## Question: How do the two Sagawa–Ueda relations follow for a feedback-driven electron pump?

I model a silicon single-electron pump at 300 K as a staircase of dots holding one electron. A charge readout reports the electron's dot, with errors, and the gate voltages then follow a protocol chosen by the outcome $y$. With $i=\ln[p(y|x)/p(y)]$ I want to derive

$$\big\langle e^{-\beta(W-\Delta F)-i}\big\rangle=1,\qquad \big\langle e^{-\beta(W-\Delta F)}\big\rangle=\gamma ,$$

and the bound $\langle W-\Delta F\rangle\ge -k_BT\,I$. What exactly is $\gamma$? Is there a second derivation that doesn't compare paths with their reversals, and what does each derivation assume?

## Answer

### Model and conventions

The state $x$ is the dot that holds the electron. Each dot has one non-degenerate level $E_x(\lambda)$, where $\lambda$ stands for all gate voltages. With $\beta=1/k_BT$,

$$Z(\lambda)=\sum_x e^{-\beta E_x(\lambda)},\qquad F(\lambda)=-k_BT\ln Z(\lambda).$$

For $x'\neq x$, $K_{x'x}(\lambda)$ is the hop rate from $x$ to $x'$, and $K_{xx}=-\sum_{x'\ne x}K_{x'x}$. The rates obey detailed balance at each gate setting:

$$K_{x'x}\,e^{-\beta E_x}=K_{xx'}\,e^{-\beta E_{x'}}. \tag{1}$$

The run lasts from $0$ to $\tau$ and starts in equilibrium at $\lambda_0$. At time $t_m$ the readout finds outcome $y$ with probability $p(y|x_m)$, where $x_m$ is the state at that moment. It leaves the electron undisturbed. The gates follow a common protocol before $t_m$ and the protocol $\lambda^y_t$ after it. I write $\lambda^y_t$ for the whole protocol, $Z_0=Z(\lambda_0)$, $Z_y=Z(\lambda^y_\tau)$ and $\Delta F_y=-k_BT\ln(Z_y/Z_0)$. The $\Delta F$ in your averages is this $\Delta F_y$, so it stays inside them.

Work $W$ is positive when the gates do work on the electron. It is the change of the occupied level at fixed $x$, summed over the run. Heat $Q$ is positive when the electron absorbs it, and it is the change of energy in the hops. Hence

$$E_{x_\tau}(\lambda^y_\tau)-E_{x_0}(\lambda_0)=W+Q. \tag{2}$$

Let $p(x)$ be the distribution of $x_m$ and $p(y)=\sum_x p(y|x)p(x)$. For the relation with $i$, take $p(y|x)>0$ for all pairs.

**Definition of $\gamma$.** For each $y$, prepare equilibrium at $\lambda^y_\tau$, run the gates backwards as $\lambda^y_{\tau-s}$, and apply the same readout at $s=\tau-t_m$, without feedback. Let $\tilde p_y(y)$ be the probability that this readout gives $y$. Then

$$\gamma=\sum_y\tilde p_y(y).$$

A dot label does not change under time reversal, so the time-reversed outcome is $y$ itself. The terms of the sum belong to different protocols, so they need not add up to 1.

### Derivation 1: compare each path with its reversal

Let a path $X$ visit $x_0,x_1,\dots,x_n$ with hops at $t_1,\dots,t_n$. If protocol $\lambda^y$ is fixed in advance, its probability density is

$$P_y[X]=\frac{e^{-\beta E_{x_0}(\lambda_0)}}{Z_0}\;\exp\!\Big(\int_0^\tau K_{x_tx_t}(\lambda^y_t)\,dt\Big)\prod_{j=1}^n K_{x_jx_{j-1}}(\lambda^y_{t_j}).$$

The reversed path $X^\dagger$ visits the same dots in the opposite order. Under the reversed protocol it spends the same time in each dot at the same gate settings, so the exponential of the integral is unchanged. Its density $\tilde P_y[X^\dagger]$ has the initial factor $e^{-\beta E_{x_n}(\lambda^y_\tau)}/Z_y$ and the rates $K_{x_{j-1}x_j}$. By (1), the ratio of the rates is

$$\prod_{j}\frac{K_{x_jx_{j-1}}}{K_{x_{j-1}x_j}}=\exp\Big(-\beta\sum_j\big[E_{x_j}-E_{x_{j-1}}\big]_{t_j}\Big)=e^{-\beta Q}.$$

By (2), the ratio of the initial factors is

$$\frac{Z_y}{Z_0}\,e^{\beta[E_{x_n}(\lambda^y_\tau)-E_{x_0}(\lambda_0)]}=e^{-\beta\Delta F_y+\beta(W+Q)}.$$

The heat cancels in the product:

$$P_y[X]=e^{\beta(W-\Delta F_y)}\,\tilde P_y[X^\dagger]. \tag{3}$$

Now add feedback. Before $t_m$ the protocol is common, at $t_m$ the outcome is drawn with probability $p(y|x_m)$, and afterwards protocol $\lambda^y$ runs. The joint density is therefore

$$P[X,y]=P_y[X]\,p(y|x_m). \tag{4}$$

For the first relation, insert $e^{-i}=p(y)/p(y|x_m)$. The readout factor cancels, and (3) gives

$$\big\langle e^{-\beta(W-\Delta F)-i}\big\rangle=\sum_y p(y)\int dX\,\tilde P_y[X^\dagger]=\sum_y p(y)=1.$$

The integral includes the sum over the number of hops and the dots visited. It equals 1 because $X\mapsto X^\dagger$ is one-to-one and preserves the measure of the hop times.

For the second relation, leave out $e^{-i}$. The readout factor then stays:

$$\big\langle e^{-\beta(W-\Delta F)}\big\rangle=\sum_y\int dX\,\tilde P_y[X^\dagger]\,p(y|x_m)=\sum_y\tilde p_y(y)=\gamma .$$

The reversed path is in $x_m$ at $s=\tau-t_m$, which is why the integral is the readout probability in the definition.

### Derivation 2: evolve weighted occupations

This route uses differential equations for averages and needs no path densities.

**First relation.** Let $g_x(t)$ be the average of $e^{-\beta W_t}$ restricted to runs with $x_t=x$, where $W_t$ is the work done up to $t$. In a time $dt$ hops redistribute $g$, and the gates multiply the weight by $1-\beta\dot E_x\,dt$, with $\dot E_x=dE_x(\lambda_t)/dt$. Thus

$$\dot g_x=\sum_{x'}K_{xx'}g_{x'}-\beta\dot E_x\,g_x. \tag{5}$$

Try $g_x=c\,e^{-\beta E_x(\lambda_t)}$ with constant $c$. The hop term vanishes, because (1) makes the Boltzmann weights stationary:

$$\sum_{x'}K_{xx'}e^{-\beta E_{x'}}=0. \tag{6}$$

The remaining term is the time derivative of the trial function, so it solves (5). A sudden gate step multiplies $g_x$ by $e^{-\beta(E_x^{\rm after}-E_x^{\rm before})}$ and preserves the same form.

The equilibrium start fixes $c=1/Z_0$, so just before the readout $g_x(t_m)=e^{-\beta E_x(\lambda_{t_m})}/Z_0$. Selecting outcome $y$ multiplies this by $p(y|x)$, and the factor $e^{-i}$ multiplies it by $p(y)/p(y|x)$. Together they give $p(y)$, which doesn't depend on $x$. The Boltzmann form survives with $c=p(y)/Z_0$, and (5) carries it to $\tau$ under protocol $\lambda^y$. Summing over the final $x$ gives $p(y)Z_y/Z_0=p(y)e^{-\beta\Delta F_y}$. Hence

$$\big\langle e^{-\beta(W-\Delta F)-i}\big\rangle=\sum_y e^{\beta\Delta F_y}\,p(y)\,e^{-\beta\Delta F_y}=1.$$

**Second relation.** Without $e^{-i}$ the factor $p(y|x)$ remains and spoils the Boltzmann form. Use the future work instead. Let $b_x(t)$ be the average of $e^{-\beta(W-W_t)}$ under $\lambda^y$, given $x_t=x$. Conditioning on the first interval $dt$ gives

$$-\dot b_x=\sum_{x'}K_{x'x}b_{x'}-\beta\dot E_x\,b_x,\qquad b_x(\tau)=1. \tag{7}$$

Since $e^{\beta\Delta F_y}/Z_0=1/Z_y$, the average to be found is

$$\big\langle e^{-\beta(W-\Delta F)}\big\rangle=\sum_y\sum_x p(y|x)\,r_x(t_m),\qquad r_x(t)=\frac{e^{-\beta E_x(\lambda^y_t)}\,b_x(t)}{Z_y}. \tag{8}$$

Differentiate $r_x$ and insert (7). The terms with $\dot E_x$ cancel:

$$-\dot r_x=\frac{1}{Z_y}\sum_{x'}e^{-\beta E_x}K_{x'x}\,b_{x'}=\frac{1}{Z_y}\sum_{x'}K_{xx'}e^{-\beta E_{x'}}b_{x'}=\sum_{x'}K_{xx'}r_{x'}.$$

The middle step is (1). At a sudden gate step the change of $b_x$ offsets that of the Boltzmann factor, so $r_x$ is continuous. In the variable $s=\tau-t$ this is the ordinary master equation with gates $\lambda^y_{\tau-s}$, and at $s=0$ it starts from $e^{-\beta E_x(\lambda^y_\tau)}/Z_y$. So $r_x(t_m)$ is the occupation of dot $x$ in the reversed run at the moment of its readout. The inner sum in (8) is $\tilde p_y(y)$, and the total is $\gamma$.

### The bounds

Jensen's inequality, $\langle e^{-z}\rangle\ge e^{-\langle z\rangle}$, applied to the two relations gives

$$\langle W-\Delta F\rangle\ge-k_BT\,I,\qquad \langle W-\Delta F\rangle\ge-k_BT\ln\gamma,$$

$$I=\langle i\rangle=\sum_{x,y}p(x)p(y|x)\ln\frac{p(y|x)}{p(y)} .$$

If all protocols end at the same gate setting, $\Delta F$ is one number and the first bound reads $\langle W\rangle\ge\Delta F-k_BT\,I$.

### What each route assumes

Both routes use an equilibrium start, a readout that leaves the electron undisturbed, and gates that respond to $y$ after $t_m$. The electron need not be in equilibrium at $t_m$ or at $\tau$.

| | Derivation 1 | Derivation 2 |
|---|---|---|
| Dynamics | path relation (3), obtained here from hop rates with (1) | Markov hops, so that (5) and (7) close |
| First relation | (3), (4) and normalised reversed paths | stationarity (6) |
| Second relation | (3), (4) and the same readout in reverse | detailed balance (1) and the same readout in reverse |

- **Derivation 1** uses the hop rates to prove (3) and the form of $P_y[X]$. Any other dynamics that satisfies (3) and (4) gives both relations by the same sums.
- **Derivation 2** proves the first relation from (6), which is weaker than (1): a steady circulation of probability around a ring of dots is allowed if the Boltzmann weights stay stationary. Its second relation needs (1) to identify $r_x$ with the reversed run of the same pump.
- **Zero readout probabilities** affect the first relation. If $p(y|x)=0$ for some pair, the paths with that pair are missing from the sum, and the average is at most 1. Jensen's inequality then still gives the bound with $I$. The second relation contains no division by $p(y|x)$ and holds unchanged.

### Check: one stage of the staircase

Take dot 1 at energy 0 and dot 2 one step higher at $\Delta$, in equilibrium, and read out at $t_m=0$. The wrong dot is reported with probability $\epsilon$.

- **Outcome 1:** leave the gates alone. Then $W=\Delta F_1=0$.
- **Outcome 2:** raise dot 1 suddenly to $\Delta$, pause for $t_s$, then raise it suddenly to $2\Delta$.

After outcome 2 the levels are $(2\Delta,\Delta)$. This is the initial pair with the dots exchanged and shifted up by $\Delta$, so $\Delta F_2=\Delta$. Each raise costs $\Delta$ if the electron is in dot 1 and nothing otherwise.

The upper dot is occupied initially with probability $f=1/(1+e^{\beta\Delta})$, and outcome 2 has probability $P_2=f(1-\epsilon)+(1-f)\epsilon$. In the pause the levels are equal, with hop rate $1/t_d$ each way. The electron has changed dots at the end of the pause with probability $h=\tfrac12(1-e^{-2t_s/t_d})$.

| Outcome | Dot at first raise → at second | Probability | $W-\Delta F_y$ |
|---|---|---|---|
| 2 | 2 → 2 | $f(1-\epsilon)(1-h)$ | $-\Delta$ |
| 2 | 2 → 1 | $f(1-\epsilon)h$ | $0$ |
| 2 | 1 → 2 | $(1-f)\epsilon h$ | $0$ |
| 2 | 1 → 1 | $(1-f)\epsilon(1-h)$ | $+\Delta$ |
| 1 | no raise | $1-P_2$ | $0$ |

The mean follows from the table:

$$\langle W-\Delta F\rangle=-\Delta(1-h)(f-\epsilon).$$

With $fe^{\beta\Delta}=1-f$, the exponential average is

$$\gamma=\underbrace{(1-h)(1-P_2)+hP_2}_{\tilde p_2(2)}+\underbrace{(1-P_2)}_{\tilde p_1(1)} .$$

The reversed runs give the same two terms. For $y=2$ the run starts with dot 2 occupied with probability $1-f$, exchanges dots with probability $h$, and is then read out. For $y=1$ it stays in the initial equilibrium.

With assumed values $\Delta=$ 30 meV, $\epsilon=$ 0.05, $t_d=$ 1000 ns and $t_s=$ 100 ns, the model gives:

| Quantity | Value |
|---|---|
| $\langle W\rangle$ | 2.80 meV |
| $\langle\Delta F\rangle=\Delta P_2$ | 7.94 meV |
| $\langle\Delta F-W\rangle$ | 5.14 meV |
| $I$ | 0.379 |
| $k_BT\,I$ | 9.81 meV |
| $\gamma$ | 1.43 |
| $k_BT\ln\gamma$ | 9.21 meV |

The mean free-energy gain exceeds the mean work, and the excess stays below both bounds. For these parameters $k_BT\ln\gamma$ is the tighter one.

The two bounds cross as the readout error $\epsilon$ grows: $k_BT\ln\gamma$ is the tighter one at small $\epsilon$, and $k_BT\,I$ is the tighter one beyond the crossing. The plot shows both bounds and the excess $\langle\Delta F-W\rangle$ against $\epsilon$, with $T=$ 300 K, $\Delta=$ 30 meV, $t_d=$ 1000 ns and $t_s=$ 100 ns held fixed. The excess falls linearly and changes sign at $\epsilon=f=$ 0.239, while both bounds stay positive until they vanish at $\epsilon=1/2$.

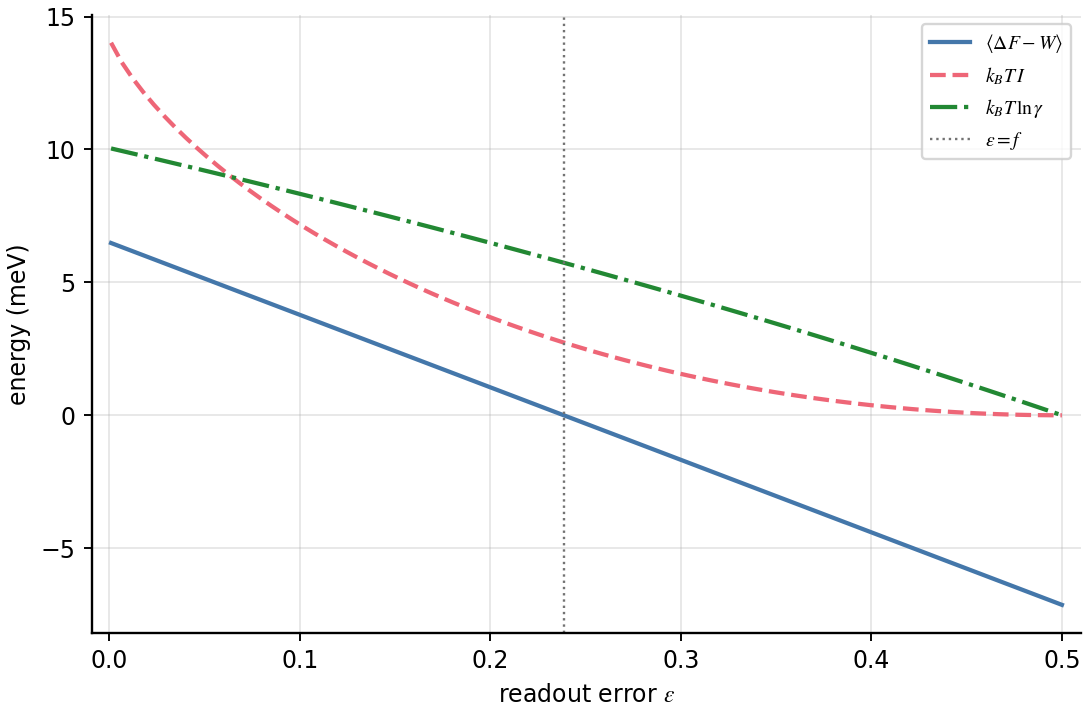

